\section*{The isotope effect in a model with three states and two modes}

\subsection*{Problem}

Two dilute tracers, $a$ ($^{28}$Si, mass $m_a$) and $b$ ($^{30}$Si, mass $m_b>m_a$), diffuse by exchange with vacancies in a diamond lattice of $^{28}$Si. Tracer $a$ is thus a marked host atom. With the tracer diffusion coefficients $D_a$ and $D_b$, the isotope effect is defined as
\begin{equation}
E=\frac{D_a/D_b-1}{\sqrt{m_b/m_a}-1}.
\label{eq:E}
\end{equation}
Use the following premises.
\begin{enumerate}
\item The crystal is in equilibrium and no force drives the tracers. Vacancies are dilute and are not bound to a tracer.
\item Jumps are instantaneous random events with constant rates.
\item The tracer mass enters the rate $w$ at which the tracer exchanges with a neighbouring vacancy, and it enters no other rate.
\item The rate $w$ is given by classical harmonic transition-state theory, on a potential that does not depend on the masses.
\end{enumerate}

(a) Find $D$ and the correlation factor $f$ when the surroundings of the tracer have three states. (b) Express $D_a/D_b$ through the exchange rates. (c) Find the mass dependence of $w$ when the jump involves two coordinates. (d) Obtain $E$ in closed form. (e) Fix the escape rate of the three-state model for the diamond lattice. (f) Evaluate the model. (g) Compare it with the general statement $E=f\,\Delta K$, where $\Delta K$ is the tracer's share of the kinetic energy in the unstable mode at the saddle point.

\subsection*{Solution (a): three states}

Let $x$ be the tracer coordinate along a cube axis and $d$ the bond length. On either sublattice a site has two neighbours displaced by $+\ell$ along this axis and two displaced by $-\ell$, with $\ell=d/\sqrt3$. The three states are: a vacancy next to the tracer on the positive side ($+$), a vacancy next to it on the negative side ($-$), and no adjacent vacancy ($0$).

In state $+$ the tracer jumps by $+\ell$ at the rate $w$. The vacancy is then behind it, so the new state is $-$. The reverse jump has the same rate. An adjacent vacancy escapes at the rate $k$, and in state $0$ a vacancy arrives on each side at the rate $r$. The probabilities $P_s(x,t)$ of position $x$ and state $s$ obey
\begin{equation}
\begin{aligned}
\dot P_+(x)&=wP_-(x+\ell)-(w+k)P_+(x)+rP_0(x),\\
\dot P_-(x)&=wP_+(x-\ell)-(w+k)P_-(x)+rP_0(x),\\
\dot P_0(x)&=k\,[P_+(x)+P_-(x)]-2rP_0(x).
\end{aligned}
\label{eq:master}
\end{equation}
Summing over $x$ gives the stationary probability of each of the states $+$ and $-$,
\begin{equation}
p=\frac{r}{k+2r}.
\end{equation}
It does not contain $w$, so by premise 3 it is the same for both isotopes. Start the tracer at $x=0$ with the states in their stationary distribution. Its mean jump frequency is then $2pw$ at all times. Independent steps of length $\ell$ at this frequency would give the diffusion coefficient $pw\ell^2$, and the correlation factor is defined by $D=pw\ell^2f$.

Introduce the first moments $X_s=\sum_x xP_s(x)$ and their difference $\delta=X_+-X_-$. Multiply the first two lines of \eqref{eq:master} by $x$, sum, and subtract. The terms in $r$ cancel, which leaves
\begin{equation}
\dot\delta=-(2w+k)\,\delta-2pw\ell .
\label{eq:delta}
\end{equation}
The solution with $\delta(0)=0$ is
\begin{equation}
\delta(t)=-\frac{2pw\ell}{2w+k}\left[1-e^{-(2w+k)t}\right].
\end{equation}
The negative sign means that a tracer with a vacancy on its positive side lies, on average, at negative $x$: its next jump tends to undo its displacement.

A jump from state $\pm$ changes $x^2$ by $\pm2x\ell+\ell^2$. Therefore
\begin{equation}
\frac{d\langle x^2\rangle}{dt}=2w\ell\,\delta+2pw\ell^2 .
\end{equation}
At long times half this derivative tends to $D$, and inserting the limit of $\delta$ gives
\begin{equation}
D=pw\ell^2f,\qquad f=\frac{k}{k+2w}=\frac{u}{u+w},\qquad u=\frac k2 .
\label{eq:D}
\end{equation}
The third state is needed for diffusion: with $k=0$ the tracer shuttles between two positions and $f=0$.

As a check, follow the signs of successive jumps. After a jump, the tracer returns before the vacancy escapes with probability $w/(w+k)$. If the vacancy escapes first, the next jump has either sign with equal probability. The mean product of two successive signs is thus $C=-w/(w+k)$, and that of two signs $n$ jumps apart is $C^n$. Then $f=1+2\sum_{n\ge1}C^n=(1+C)/(1-C)=k/(k+2w)$, in agreement with \eqref{eq:D}.

\subsection*{Solution (b): the ratio of the diffusion coefficients}

The isotopes share $p$, $\ell$ and $u$, so that
\begin{equation}
\frac{D_a}{D_b}-1=\frac{w_a(u+w_b)-w_b(u+w_a)}{w_b(u+w_a)}
=\frac{u}{u+w_a}\,\frac{w_a-w_b}{w_b}.
\end{equation}
The first factor on the right is the correlation factor of isotope $a$:
\begin{equation}
\frac{D_a}{D_b}-1=f_a\left(\frac{w_a}{w_b}-1\right).
\label{eq:step1}
\end{equation}
No expansion in $w_a-w_b$ has been made. The factor belongs to the isotope in the numerator of $D_a/D_b$. That of the other isotope differs from it by
\begin{equation}
f_b-f_a=f_af_b\,\frac{w_a-w_b}{u}.
\label{eq:fdiff}
\end{equation}

\subsection*{Solution (c): two modes}

Let $\xi$ be the position of the tracer, of mass $m$, along the bond, measured from the bond centre. With this single coordinate the tracer would carry all the kinetic energy. To let it share the energy, add one host coordinate $\eta$ of mass $M$, and take the model potential
\begin{equation}
V(\xi,\eta)=U\left(1-\frac{4\xi^2}{d^2}\right)^2+\frac{\kappa}{2}\,(\eta-\gamma\xi)^2 .
\end{equation}
Here $U>0$ is the barrier, $\kappa>0$ is a spring constant, and the pure number $\gamma$ states how far the relaxed host coordinate follows the tracer. The minima lie at $\xi=\pm d/2$, $\eta=\gamma\xi$, where $V=0$. The saddle lies at the origin, where $V=U$. With $A=(4/d)^2U$ and $A_0=2(4/d)^2U$, the matrices of second derivatives at a minimum and at the saddle are
\begin{equation}
H_0=\begin{pmatrix}\kappa\gamma^2+A_0&-\kappa\gamma\\-\kappa\gamma&\kappa\end{pmatrix},\qquad
H_s=\begin{pmatrix}\kappa\gamma^2-A&-\kappa\gamma\\-\kappa\gamma&\kappa\end{pmatrix},
\end{equation}
with $\det H_0=A_0\kappa$ and $\det H_s=-A\kappa$.

Call the angular frequencies at the minimum $\omega_1$ and $\omega_2$. At the saddle there is one stable mode, of angular frequency $\omega_s$, and one unstable mode, which grows as $e^{\Omega t}$. Under premise 4 the rate at temperature $T$ is given by Vineyard's formula,
\begin{equation}
w=\frac{1}{2\pi}\,\frac{\omega_1\omega_2}{\omega_s}\,e^{-U/k_BT}.
\end{equation}
The product of the squared frequencies equals the determinant divided by the product of the masses: $\omega_1^2\omega_2^2=\det H_0/(mM)$ and $\Omega^2\omega_s^2=|\det H_s|/(mM)$. The masses cancel from the quotient, and
\begin{equation}
w=\frac{\Omega}{2\pi}\sqrt{\frac{\det H_0}{|\det H_s|}}\;e^{-U/k_BT}
=\frac{\Omega}{\sqrt2\,\pi}\,e^{-U/k_BT}.
\label{eq:rate}
\end{equation}
The whole mass dependence of $w$ therefore lies in $\Omega$.

For the unstable mode, Newton's equations read
\begin{equation}
(m\Omega^2+\kappa\gamma^2-A)\,\xi=\kappa\gamma\,\eta,\qquad
(M\Omega^2+\kappa)\,\eta=\kappa\gamma\,\xi .
\label{eq:newton}
\end{equation}
They have a nonzero solution when $mM\Omega^4+B\Omega^2-A\kappa=0$, where $B=m\kappa+M(\kappa\gamma^2-A)$. The positive root is
\begin{equation}
\Omega^2=\frac{1}{2}\,\frac{\sqrt{B^2+4\kappa AmM}-B}{mM}.
\label{eq:Omega}
\end{equation}
The second equation of \eqref{eq:newton} gives the amplitude ratio $\rho=\eta/\xi$. The velocities are in the same ratio, which fixes the tracer's share of the kinetic energy:
\begin{equation}
\rho=\frac{\kappa\gamma}{\kappa+M\Omega^2},\qquad
\Delta K=\frac{m\dot\xi^2}{m\dot\xi^2+M\dot\eta^2}=\frac{m}{m+M\rho^2}.
\label{eq:DK}
\end{equation}

To compare the isotopes, write the first equation of \eqref{eq:newton} as $m\Omega^2+\kappa\gamma(\gamma-\rho)=A$. Subtracting this relation for $b$ from that for $a$, and using \eqref{eq:DK} for $\rho$, gives
\begin{equation}
m_a\Omega_a^2-m_b\Omega_b^2=\kappa\gamma\,(\rho_a-\rho_b)=M\rho_a\rho_b\,(\Omega_b^2-\Omega_a^2).
\end{equation}
Collect the terms in $\Omega_a^2$ and in $\Omega_b^2$. By \eqref{eq:rate},
\begin{equation}
\frac{w_a}{w_b}=\frac{\Omega_a}{\Omega_b}=\sqrt{\frac{m_b+\mu}{m_a+\mu}},\qquad \mu=M\rho_a\rho_b .
\label{eq:step2}
\end{equation}
The moving host coordinate adds the same mass $\mu\ge0$ to both isotopes.

\subsection*{Solution (d): the isotope effect}

Define $\Delta K_{ab}=(w_a/w_b-1)/(\sqrt{m_b/m_a}-1)$. Dividing \eqref{eq:step1} by the denominator of \eqref{eq:E} gives
\begin{equation}
\boxed{E=f_a\,\Delta K_{ab}}
\label{eq:result}
\end{equation}
To evaluate $\Delta K_{ab}$, insert \eqref{eq:step2} and apply $\sqrt y-1=(y-1)/(\sqrt y+1)$ to numerator and denominator. The mass difference cancels:
\begin{equation}
\Delta K_{ab}=\frac{m_a}{m_a+\mu}\;
\frac{1+\sqrt{m_b/m_a}}{1+\sqrt{(m_b+\mu)/(m_a+\mu)}} .
\label{eq:DKab}
\end{equation}
Within the model, \eqref{eq:result} and \eqref{eq:DKab} hold for any mass ratio. They have three consequences.

First, as $m_b\to m_a=m$ the second fraction in \eqref{eq:DKab} tends to 1 and $\mu$ tends to $M\rho^2$. Thus $\Delta K_{ab}$ tends to the kinetic-energy share $\Delta K$ of \eqref{eq:DK}, and
\begin{equation}
\lim_{m_b\to m_a}E=-2\,\frac{d\ln D}{d\ln m}=f\,\Delta K .
\label{eq:limit}
\end{equation}

Second, for $\gamma=0$ the host coordinate takes no part in the unstable mode. Then $\mu=0$, $w\propto m^{-1/2}$ and $E=f_a$ for any pair of masses.

Third, $\mu\ge0$ implies $1<(m_b+\mu)/(m_a+\mu)\le m_b/m_a$. Hence $0<\Delta K_{ab}\le1$ and
\begin{equation}
0<E\le f_a<1 .
\label{eq:bound}
\end{equation}
In this model the isotope effect is a lower bound on the correlation factor even when $\gamma$, $\kappa$ and $M$ are unknown.

\subsection*{Solution (e): the escape rate on the diamond lattice}

Let $c$ be the fraction of vacant sites. Two sites lie on each side of the tracer, so $p=2c$ to first order in $c$. Let each host atom next to a vacancy jump into it at the rate $w_0$. Since tracer $a$ is a host atom, $w_a=w_0$.

A vacancy beside the tracer has three host neighbours. If it is counted as lost after its first step away, then $k=3w_0$, $u=3w_0/2$ and $f_a=3/5$.

To include its returns, note that $k$ enters $f$ through \eqref{eq:delta}, as the net rate at which host jumps remove the first moment from the sites next to the tracer. On the full lattice, give each vacancy site $n$, as seen from the tracer, its own first moment $X_n$. The two sublattices are inversion images of each other, so it suffices to treat one. By symmetry, the moments on the four neighbours $e_i$ of the tracer are proportional to $\sigma_i=\pm1$, the sign of the $x$ component of $e_i$. On the more distant sites $X_n$ changes through host jumps. In the steady state it therefore equals the mean over the four neighbours of $n$, and it vanishes far away.

Let $G(n,n')$ be the Green function of the perfect lattice that vanishes at large distance. It is defined by
\begin{equation}
\sum_{j\ \text{next to}\ n}\left[G(n,n')-G(j,n')\right]=\delta_{nn'} ,
\label{eq:green}
\end{equation}
with the Kronecker symbol on the right. Write $G_0$, $G_1$ and $G_2$ for its values on the same site, between first neighbours and between second neighbours. Equation \eqref{eq:green} at the source and at a first neighbour gives
\begin{equation}
4(G_0-G_1)=1,\qquad G_0-G_1=3(G_1-G_2),\qquad\text{so}\quad G_0-G_2=1/3 .
\end{equation}
The function $\phi(n)=\sum_i\sigma_iG(n,e_i)$ has the required symmetry and satisfies the conditions on the distant sites, so $X_n$ is proportional to it. Because $\sum_i\sigma_i=0$, it vanishes on the tracer site. Because any two of the $e_i$ are second neighbours, $\phi(e_i)=\sigma_i(G_0-G_2)=\sigma_i/3$.

Let $S_i$ be the sum of $\phi$ over the three outer neighbours of $e_i$. Equation \eqref{eq:green} gives $4\phi(e_i)-S_i=\sigma_i=3\phi(e_i)$, that is, $S_i=\phi(e_i)$. Host jumps then change the moment on $e_i$ at a rate proportional to $w_0[S_i-3\phi(e_i)]=-2w_0\phi(e_i)$. The exchange terms are the same as in part (a). The three-state model thus reproduces the long-time diffusion coefficient of the full lattice, to first order in $c$, when
\begin{equation}
k=2w_0,\qquad u=w_0,\qquad f_a=1/2,\qquad f_b=\frac{w_a}{w_a+w_b}.
\label{eq:diamond}
\end{equation}

\subsection*{Solution (f): numbers}

The masses are $m_a=$ 27.977 amu and $m_b=$ 29.974 amu, and the temperature is 1300 K. The assumed parameters of the model are $d=$ 0.24 nm, $U=$ 1 eV, $\gamma=$ 0.5 and $M=m_a$. We also assume that, with the tracer held fixed, the host coordinate vibrates at the transverse optical frequency $\omega_T$ of silicon, so that $\kappa=M\omega_T^2$. The corresponding wavenumber is 517 cm$^{-1}$ (compiled room-temperature value, Ioffe Institute). The results that rest on these choices are those of the model.

The constants are $\omega_T=$ 97.4 ps$^{-1}$, $\kappa=$ 441 N/m, $A=$ 44.5 N/m and $\ell=$ 0.139 nm. Equations \eqref{eq:Omega}, \eqref{eq:DK}, \eqref{eq:rate}, \eqref{eq:diamond} and \eqref{eq:D} then give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $a$ ($^{28}$Si) & $b$ ($^{30}$Si)\\
\hline
$\Omega$ (ps$^{-1}$) & 27.896 & 27.111\\
$\rho$ & 0.4621 & 0.4640\\
$\Delta K$ & 0.8240 & 0.8327\\
$w$ (ns$^{-1}$) & 0.83392 & 0.81044\\
$f$ & 0.5000 & 0.5071\\
$D/c$ (nm$^2$/ns) & 0.016011 & 0.015783\\
\hline
\end{tabular}
\end{center}

The mass factor is $\sqrt{m_b/m_a}-1=$ 3.507\,\%. The added mass $\mu=$ 6.00 amu lowers the relative difference of the rates to $w_a/w_b-1=$ 2.897\,\%. Correlation halves this to $D_a/D_b-1=$ 1.448\,\%. The definition \eqref{eq:E} therefore gives $E=$ 0.4130. Separately, \eqref{eq:DKab} gives $\Delta K_{ab}=$ 0.8259, so that $f_a\Delta K_{ab}=$ 0.4130, as \eqref{eq:result} requires. Neither $c$ nor $T$ affects this value, since $c$ cancels from $D_a/D_b$ and the Boltzmann factor cancels from $w_a/w_b$ and $u/w_a$.

The next table varies the escape rate at fixed $w_a$ and $w_b$. The second row is the diamond lattice with returns, and the third is the same lattice without returns. Here $E$ is computed from the ratio of the diffusion coefficients, and $\Delta K_a$ is \eqref{eq:DK} at $m=m_a$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$u/w_a$ & $f_a$ & $D_a/D_b-1$ (\%) & $E$ & $f_a\Delta K_a$\\
\hline
0.1 & 0.0909 & 0.263 & 0.0751 & 0.0749\\
1.0 & 0.5000 & 1.448 & 0.4130 & 0.4120\\
1.5 & 0.6000 & 1.738 & 0.4955 & 0.4944\\
10 & 0.9091 & 2.634 & 0.7508 & 0.7491\\
\hline
\end{tabular}
\end{center}

The trend follows from \eqref{eq:D} written as $p\ell^2/D=1/w+1/u$. For $u/w\to0$ the escape rate, which is independent of the tracer mass, controls diffusion, and $E\to0$. For $u/w\to\infty$ the exchange rate controls it, and $E\to\Delta K_{ab}$.

The ratio $u/w_a$ runs through both regimes in the figure, which shows $E$ and $f_a$ with $w_a$ and $w_b$ held at the values above. The isotope effect lies below the correlation factor throughout, since $E/f_a$ has the constant value $\Delta K_{ab}=$ 0.8259. The diamond lattice with returns, $u=w_a$, lies where the two regimes meet, and there $E$ is half of its upper limit $\Delta K_{ab}$.

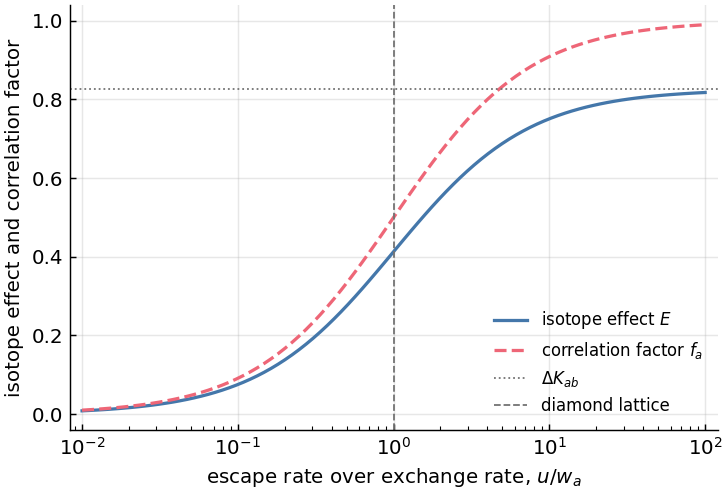

The relation can also be read backwards. A made-up reading of $D_a/D_b-1=$ 1.2\,\% corresponds to $E=$ 0.342, which by \eqref{eq:bound} is the least possible $f_a$. With the model's $\Delta K_{ab}$ it gives $f_a=$ 0.414 and $u/w_a=f_a/(1-f_a)=$ 0.707.

\subsection*{Solution (g): comparison with the general statement}

The general statement concerns two dilute isotopes of similar mass that diffuse by one mechanism, with $D\propto wf$ and $f=u/(u+w)$, where $u$ and the constant of proportionality are independent of the tracer mass. It asserts that $E=f\,\Delta K$. Both steps of the model carry over to this case.

\emph{The correlation factor.} Part (b) used the form of $D$ and no other property of the three states. Equation \eqref{eq:step1} therefore holds for any such mechanism. Its differential version is $d\ln D/d\ln w=f$. Conversely, suppose that this holds for all $w$, with $D\propto wf$ and $0<f<1$. Then $w\,df/dw=f(f-1)$, and $g=1/f-1$ obeys $w\,dg/dw=g$. The solution is $g=w/u$ with a constant $u$. The form $f=u/(u+w)$ is thus necessary as well as sufficient for the logarithmic slope to equal $f$.

\emph{The kinetic-energy share.} Take any number of coordinates, with $H_0$ positive definite and with $H_s$ having one negative eigenvalue and all others positive. The product of the masses again cancels from Vineyard's formula, so the first form in \eqref{eq:rate} holds and $w\propto\Omega$. The unstable mode $v$ obeys $H_sv=-\Omega^2\mathsf M v$, where $\mathsf M$ is the diagonal mass matrix. Since $H_s$ is symmetric and common to both isotopes,
\begin{equation}
\Omega_a^2\,v_b^{\mathsf T}\mathsf M_av_a=\Omega_b^2\,v_a^{\mathsf T}\mathsf M_bv_b .
\end{equation}
Split $v$ into the tracer displacement $\mathbf s$ and the host displacements $\eta_j$, with masses $M_j$. If the tracer moves in this mode and the isotopic masses are close enough that $\mathbf s_a\cdot\mathbf s_b\ne0$ and $m_a+\mu>0$, division by $\mathbf s_a\cdot\mathbf s_b$ gives \eqref{eq:step2} again, now with
\begin{equation}
\mu=\frac{\sum_jM_j\,\eta_{ja}\,\eta_{jb}}{\mathbf s_a\cdot\mathbf s_b}.
\end{equation}
Equations \eqref{eq:result} and \eqref{eq:DKab} follow unchanged. For $m_b\to m_a$, the factor $\Delta K_{ab}$ tends to $m|\mathbf s|^2/(m|\mathbf s|^2+\sum_jM_j\eta_j^2)$, the tracer's share of the kinetic energy. The two-mode model is the case of a single term in the sum.

\emph{The finite mass difference.} By \eqref{eq:fdiff}, \eqref{eq:step2} and \eqref{eq:DKab}, both $f_b-f_a$ and $\Delta K_{ab}-\Delta K_a$ vanish linearly with $m_b-m_a$. The statement $E=f\,\Delta K$, with no isotope specified, is therefore the limit \eqref{eq:limit}, with a relative correction of first order in $(m_b-m_a)/m_a$. For $^{28}$Si and $^{30}$Si on the diamond lattice the model has $E=$ 0.4130. Evaluated for the light isotope, the general statement gives $f_a\Delta K_a=$ 0.4120, which is lower by 0.23\,\%. Evaluated for the heavy isotope it gives $f_b\Delta K_b=$ 0.4223, which is higher by 2.3\,\%. The correlation factor inferred as $E/\Delta K_a$ is 0.5011, while $E/\Delta K_{ab}$ returns the lattice value $f_a=1/2$.